Two 23-electron determinants have nonorthogonal orbitals, matched into pairs with overlaps $s_i$. A one-electron operator, with element $\tilde f_{ii}$ in pair $i$, connects them through 23 terms: each is $\tilde f_{ii}$ times the overlaps of all other pairs. If a program declares a small $s_k$ zero, only term $k$ survives. The curves are a model in which $\tilde f_{ii}=s_i$ for the other 22 pairs; the black point uses Hartree–Fock fragment orbitals in a small basis.

**1. On the blue curve, for which $s_k$ does the switch cost less than 1%?**

Follow the $10^{-2}$ gridline to the blue curve: below about $5\times10^{-4}$. There the loss is nearly $22s_k$, because each of the other 22 terms contains $s_k$, while the retained element stays near 1. That factor of 22 is the blue curve's height above the dashed line at the left.

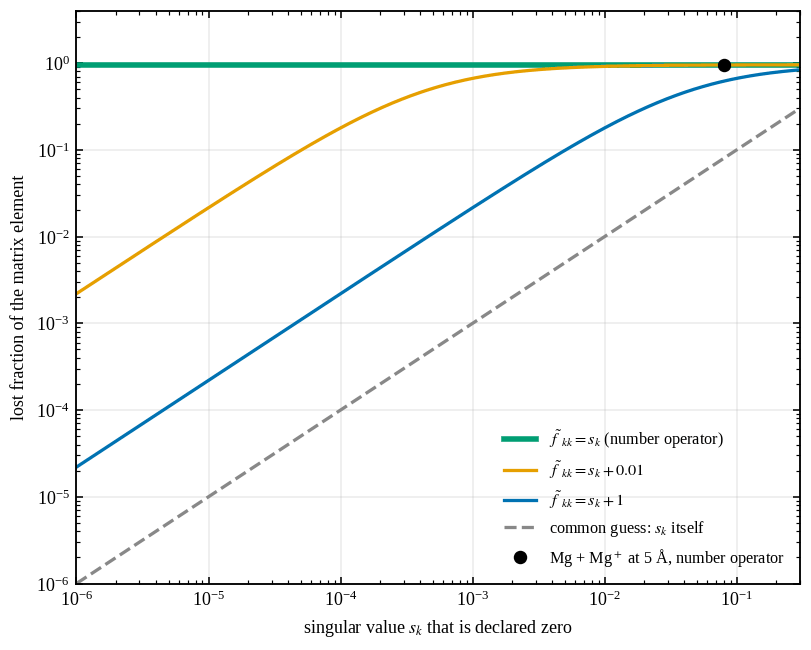

**2. Can a smaller $s_k$ rescue the number operator?**

The teal line answers by its slope. Here $\tilde f_{kk}=s_k$, so all 23 terms are equal and shrink together. One is kept, whatever $s_k$ is. For Mg + Mg$^+$, a threshold just to the right of the black point is enough to trigger this loss.

**3. At $s_k=10^{-6}$, which of the three operators suffers the largest absolute error?**

None: the errors are equal. Apart from the common product of the other overlaps, each operator loses $22s_k=2.2\times10^{-5}$. The curves stand decades apart because this same amount is divided by very different total elements.

**4. Fragments separate: $s_k$ falls from $10^{-2}$ to $10^{-4}$, while the offset $g=\tilde f_{kk}-s_k$ falls from 1 to 0.01. If $s_k$ is declared zero at both distances, does the relative loss become negligible?**

Compare blue at $10^{-2}$ with orange at $10^{-4}$: their heights match. The lost fraction is

$$\frac{22s_k}{g+23s_k},$$

which depends only on $s_k/g$. The loss is negligible when $22s_k\ll g$; a small $s_k$ alone does not ensure that.